## The statement and its symbols

A base strip of width $W$ and length $L$ lies under an emitter and is contacted along one edge. With base current $I_B$, sheet resistance $R_{sh}$ and thermal voltage $V_T=k_BT/q$,

$$z\tan z=g,\qquad g=\frac{I_BR_{sh}W}{2LV_T},\qquad r=\frac{\bar J}{J_{edge}}=\frac{\sin z\cos z}{z},\qquad 0<z<\frac{\pi}{2}.$$

Here $\bar J$ is the current density averaged over the strip and $J_{edge}$ its value at the contacted edge.

**On "width".** $W$ runs along the lateral base current, $L$ across it. Let $s$ be the distance from the far edge, so that the contact is at $s=W$. The lateral current $I(s)$ is counted positive when it flows away from the contact. Then $I(0)=0$ and $I(W)=I_B$.

**On the premises.** The transistor is npn, the emitter is an equipotential, and $R_{sh}$ and temperature are uniform. The local base current density is $J=J_s e^{V/V_T}$, with $V(s)$ the local base–emitter voltage.

**On "constant gain".** The lateral current feeds the local base current alone, so $I_B$, not the emitter current, enters $g$. A gain $\beta$ that is the same everywhere multiplies $J$ by $\beta$ for the collector and by $\beta+1$ for the emitter. These factors cancel in $r$, which therefore holds for all three densities.

## Where the nonlinearity goes

**On the two equations.** Write $v(s)=V(s)-V(0)$ and let $J_f$ be the density at the far edge. Ohm's law and current conservation give

$$\frac{dv}{ds}=\frac{R_{sh}}{L}I,\qquad \frac{dI}{ds}=LJ_f\,e^{v/V_T}.$$

**On the first integral.** Set $a=R_{sh}/(2LV_T)$. Differentiating the second equation and inserting the first gives $I''=2aII'$. One integration, with $I(0)=0$, yields

$$I'-aI^2=LJ_f .$$

**On the substitution.** Let $u=e^{-v/(2V_T)}$. Then $u'=-aIu$, and a second derivative gives

$$u''=-au\,(I'-aI^2)=-k^2u,\qquad k^2=aLJ_f=\frac{R_{sh}J_f}{2V_T}.$$

The exponential diode law has become a linear oscillator equation. Its solutions are spanned by two basis functions, $\cos ks$ and $\sin ks$.

## The smallest model: one rotating pair

**On the state.** Add to $u$ the partner $p=aIu/k$. Since $u'=-kp$ and $p'=ku$, the pair turns through the angle $ks$:

$$\begin{pmatrix}u\\p\end{pmatrix}_{s}=\begin{pmatrix}\cos ks&-\sin ks\\ \sin ks&\cos ks\end{pmatrix}\begin{pmatrix}1\\0\end{pmatrix}.$$

The starting vector says that $v=0$ and $I=0$ at the far edge. The local quantities follow from the pair:

$$I=\frac{k}{a}\frac{p}{u},\qquad J=\frac{J_f}{u^2},\qquad v=-2V_T\ln u .$$

**On a closed case.** Let the whole strip turn the pair by $kW=\pi/4$. At the contact,

$$\begin{pmatrix}u\\p\end{pmatrix}_{W}=\frac{1}{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix}\begin{pmatrix}1\\0\end{pmatrix}=\frac{1}{\sqrt2}\begin{pmatrix}1\\1\end{pmatrix}.$$

Four results can be read off.

- The edge density is $J_{edge}=2J_f$.
- The voltage drop along the strip is $V_T\ln2$.
- The base current is $I_B=k/a$, so $g=aWI_B=kW=\pi/4$.
- The mean density is $\bar J=I_B/(LW)=k/(aLW)$. With $J_f=k^2/(aL)$ this is $\bar J=J_f/(kW)=4J_f/\pi$, and hence $r=2/\pi$.

**On the two halves.** The current crossing the midline is $(k/a)\tan(\pi/8)$. The far half therefore receives the fraction $\tan(\pi/8)=\sqrt2-1$ of the base current, or 0.414, and the near half receives 0.586.

## Numbers for a hot transistor

**On the parameters.** Take a model silicon transistor at 400 K with $W=$ 2 µm and $L=$ 10 µm. Its base sheet resistance is assumed to have increased from 8000 Ω to 12000 Ω per square. The thermal voltage is 34.5 mV.

**On the drive.** At the increased resistance, the closed case requires

$$I_B=\frac{\pi LV_T}{2R_{sh}W},$$

which is 22.6 µA. The mean base current density is 113 A/cm², the edge density is 177 A/cm², and the voltage drop is 23.9 mV.

## Comparison with the general statement

**On an arbitrary angle.** Put $z=kW$. The same pair gives $I_B=(k/a)\tan z$, and multiplication by $aW$ gives $g=z\tan z$. The densities give

$$r=\frac{I_B}{LW}\,\frac{\cos^2z}{J_f}=\frac{k\tan z}{aLW}\,\frac{aL\cos^2z}{k^2}=\frac{\sin z\cos z}{z}.$$

At $z=\pi/4$ these formulas return $g=\pi/4$ and $r=2/\pi$, the values of the closed case.

**On the branch.** By definition $u>0$ throughout the strip. As $u=\cos ks$, this requires $z<\pi/2$. On that interval $z\tan z$ rises steadily from zero without bound, so each positive $g$ has one admissible $z$.

**On the same current at two resistances.** The table keeps $I_B$ fixed and solves $z\tan z=g$ numerically for both sheet resistances.

| Quantity | 8000 Ω | 12000 Ω |
|---|---:|---:|
| $g$ | 0.524 | 0.785 |
| $z$ | 0.666 | 0.785 |
| $r=\bar J/J_{edge}$ | 0.729 | 0.637 |
| $J_{edge}/\bar J$ | 1.37 | 1.57 |

The last column reproduces the closed values $\pi/4$ and $2/\pi$, which are 0.785 and 0.637. The increased resistance lowers $r$: the same base current is crowded more strongly towards the contact.

## What the load number means

**On the factor 2.** If the injection were uniform, the lateral current would be $I_Bs/W$. The drop would then be

$$\frac{R_{sh}}{L}\int_0^W I_B\frac{s}{W}\,ds=\frac{I_BR_{sh}W}{2L}=gV_T .$$

Thus $g$ is the uniform-injection drop in units of $V_T$. In the closed case that estimate is 27.1 mV. The crowded solution has the smaller drop stated above, because more of the current leaves near the contact.

**On weak crowding.** For small $z$, $g=z^2+O(z^4)$ and $r=1-2z^2/3+O(z^4)$. Therefore $r=1-2g/3+O(g^2)$.

**On strong crowding.** The two formulas combine to $r=\sin^2z/g$. As $g\to\infty$, $z\to\pi/2$ and $gr\to1$. The edge density of the base current then approaches

$$J_{edge}\to g\bar J=\frac{I_B^2R_{sh}}{2L^2V_T}.$$

The width has cancelled: in this limit, widening the strip at fixed $I_B$ does not relieve the edge.

The full curve of $J_{edge}/\bar J=1/r$ rises gradually from the uniform-injection value 1 and approaches the strong-crowding line $g$ from above. The ratio is plotted against $g$ for a strip contacted along one edge, with $z\tan z=g$ solved at each point. No other parameter has to be fixed, since $r$ depends on $g$ alone.

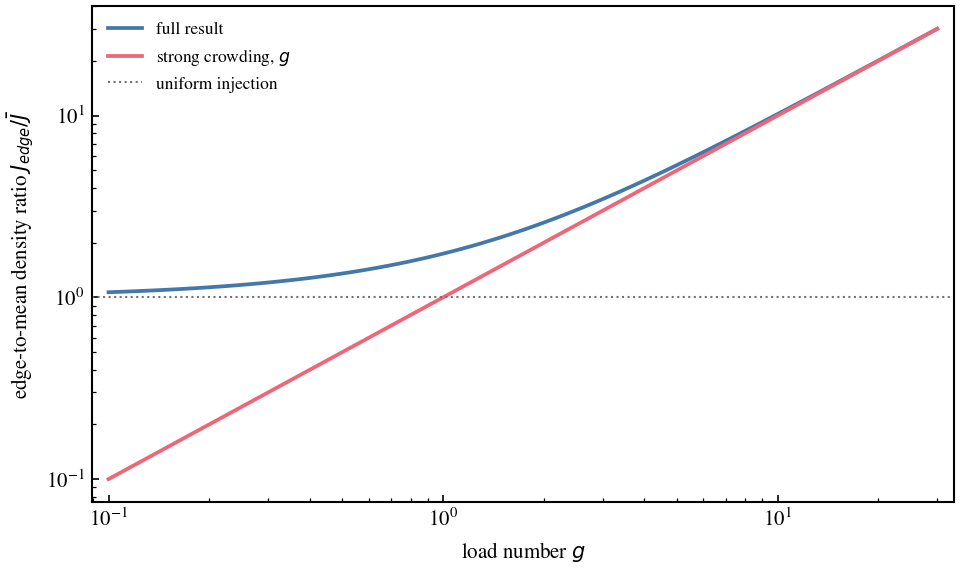

**On two contacts.** If both long edges are contacted at equal potential, symmetry makes the lateral current vanish at the midline. Each half is then a one-sided strip of width $W/2$ carrying $I_B/2$. The equation becomes $z\tan z=g/4$, with $g$ still formed from the full $W$ and $I_B$, and $r$ keeps its form.